# Reading a coherent phonon from photoemission

A model Sb(111) contact layer has one sharp level, modulated by a coherent $A_{1g}$ phonon:

$$Q(t)=Q_0\cos\Omega t,\qquad \varepsilon(t)=\varepsilon_0+d\cos\Omega t,\qquad d=DQ_0 .$$

Your task is to find the coupling $D$ and the duration $s$ of a short probe pulse.

**Premises.** The motion is classical and undamped, with the same $Q_0$ in all runs. The matrix element is constant, the level has no lifetime broadening, and the analyser is ideal. Each probe is an unchirped Gaussian centred at delay $t_0$, with field envelope $g\propto e^{-(t-t_0)^2/4s^2}$. Thus $s$ is the rms duration of the *intensity* $g^2$. The energy $E$ is the electron energy after subtraction of the photon energy, on the same scale as $\varepsilon$.

## The data

These values are made for the exercise and rounded as data are. Their standard errors are independent.

| Reading | Value | Error |
|---|---|---|
| Frequency $f=\Omega/2\pi$ (THz) | 4.50 | 0.02 |
| Short probe: amplitude $A$ of the first moment against delay (meV) | 5.3 | 0.2 |
| Long probe: area ratio $R$ of one first sideband to the central line | 0.079 | 0.004 |
| Displacement amplitude $Q_0$ (Å) | 0.020 | 0.001 |

The long probe has $s_L=$ 400 fs. Areas are taken within half a line spacing of each line. The second sidebands are weaker than the first, and the first moment is largest when $Q$ is largest, so $d>0$.

## Step 1: the short probe

**Predict:** does the first moment follow the full swing $d$?

The photoemission amplitude is

$$a(E)\propto\int g(t)\,e^{iEt/\hbar}e^{-i\phi(t)}dt,\qquad \hbar\dot\phi=\varepsilon(t).$$

Under the Fourier transform, $E$ acts as $i\hbar\,d/dt$ on $g e^{-i\phi}$. The term containing $g\dot g$ integrates to zero, leaving

$$\langle E\rangle=\frac{\int g^2\varepsilon\,dt}{\int g^2dt}=\varepsilon_0+d\,e^{-\Omega^2s^2/2}\cos\Omega t_0 .$$

The swing is reduced: $A=d\,e^{-\Omega^2s^2/2}$. One reading cannot separate $d$ from $s$.

## Step 2: the long probe

**Predict:** what replaces the moving line when the pulse spans many periods?

Put $x=d/\hbar\Omega$ and use $e^{-ix\sin\Omega t}=\sum_n J_n(x)e^{-in\Omega t}$. Up to a common phase,

$$a(E)\propto\sum_n J_n(x)\,e^{-in\Omega t_0}\,e^{-s^2(E-\varepsilon_0-n\hbar\Omega)^2/\hbar^2}.$$

In $|a|^2$, the product of terms $n$ and $m$ carries the factor $e^{-(n-m)^2\Omega^2s^2/2}$. For $\Omega s\gg1$ the interference vanishes, and with it the dependence on delay. Lines remain at $\varepsilon_0+n\hbar\Omega$ with weights $J_n^2(x)$. For neighbouring lines at $s_L$ the factor is 1.7 × 10⁻²⁸. Hence

$$R=\frac{J_1^2(x)}{J_0^2(x)} .$$

## Step 3: invert

**Predict:** could several $x$ give the same $R$?

Yes, but the second sidebands decide. From $J_2=2J_1/x-J_0$, any $x\ge2$ would give $|J_2/J_0|\ge1-\sqrt R$. This exceeds $\sqrt R=|J_1/J_0|$ because $\sqrt R<1/2$, contradicting the data. So $0<x<2$, where $J_0$ and $J_1$ are positive.

With $r=J_1/J_0$, the Bessel derivatives give

$$r'=1-\frac rx+r^2 .$$

For $x>1/2$ this quadratic in $r$ has a negative discriminant. For $x\le1/2$, the bounds $J_1\le x/2$ and $J_0\ge15/16$ give $r/x<1$. Thus $r'>0$, and $r(x)=\sqrt R$ has one root:

- $x=$ 0.541
- $d=\hbar\Omega x=$ 10.1 meV
- $D=d/Q_0=$ 0.504 eV/Å

Step 1 then yields

$$s=\frac{\sqrt{2L}}{\Omega},\qquad L=\ln\frac dA ,$$

so $s=$ 40.1 fs.

The short probe allows a whole curve of pairs $(s,d)$, whereas the long probe fixes $d$ alone. The plot shows $d=A\,e^{\Omega^2s^2/2}$ for $A=$ 5.3 meV and $f=$ 4.50 THz, with the value of $d$ from $R$ as a horizontal line. They cross only once, at the inferred duration $s$.

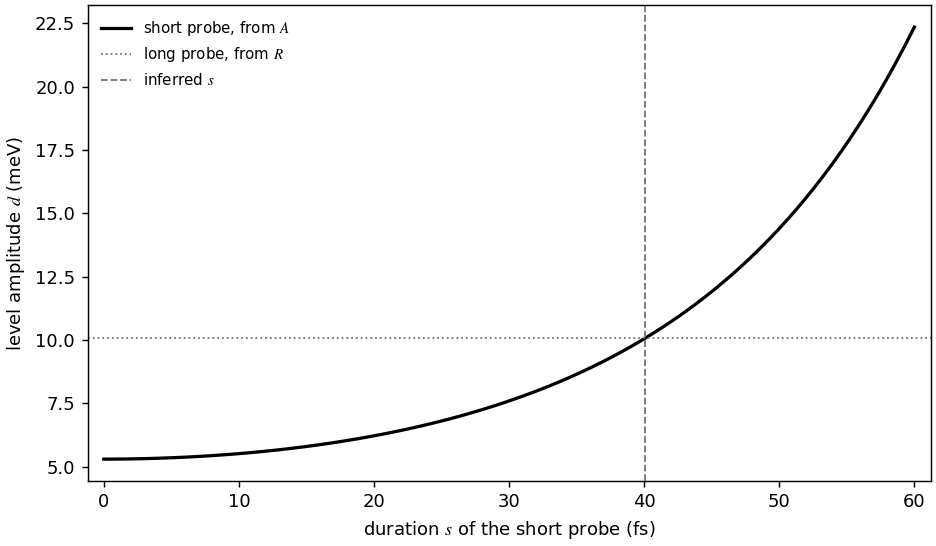

## Step 4: carry the errors through

**Predict:** does a frequency error enter $s$ with its full relative size?

Since $\delta r=\delta R/(2\sqrt R)$, to first order

$$\frac{\delta x}{x}=K\frac{\delta R}{R},\qquad K=\frac{\sqrt R}{2x\,(1-\sqrt R/x+R)} .$$

Here $K=$ 0.464. Differentiating the logarithms of $D$ and $s$ gives

$$\frac{\delta D}{D}=\frac{\delta f}{f}+K\frac{\delta R}{R}-\frac{\delta Q_0}{Q_0},$$

$$\frac{\delta s}{s}=\left(\frac1{2L}-1\right)\frac{\delta f}{f}+\frac{K}{2L}\frac{\delta R}{R}-\frac1{2L}\frac{\delta A}{A}.$$

The frequency coefficient in $s$ is −0.221, smaller than one in magnitude: a higher $f$ raises the inferred $d$, but also shortens the time scale $1/\Omega$.

Adding the independent contributions in quadrature:

| Parameter | Result | Standard error |
|---|---|---|
| $D$ (eV/Å) | 0.504 | 0.028 |
| $s$ (fs) | 40.1 | 1.4 |

The largest contribution to the error of $D$ comes from $Q_0$, and the largest to that of $s$ from $A$. The two results are not independent: an upward error in $R$ raises both.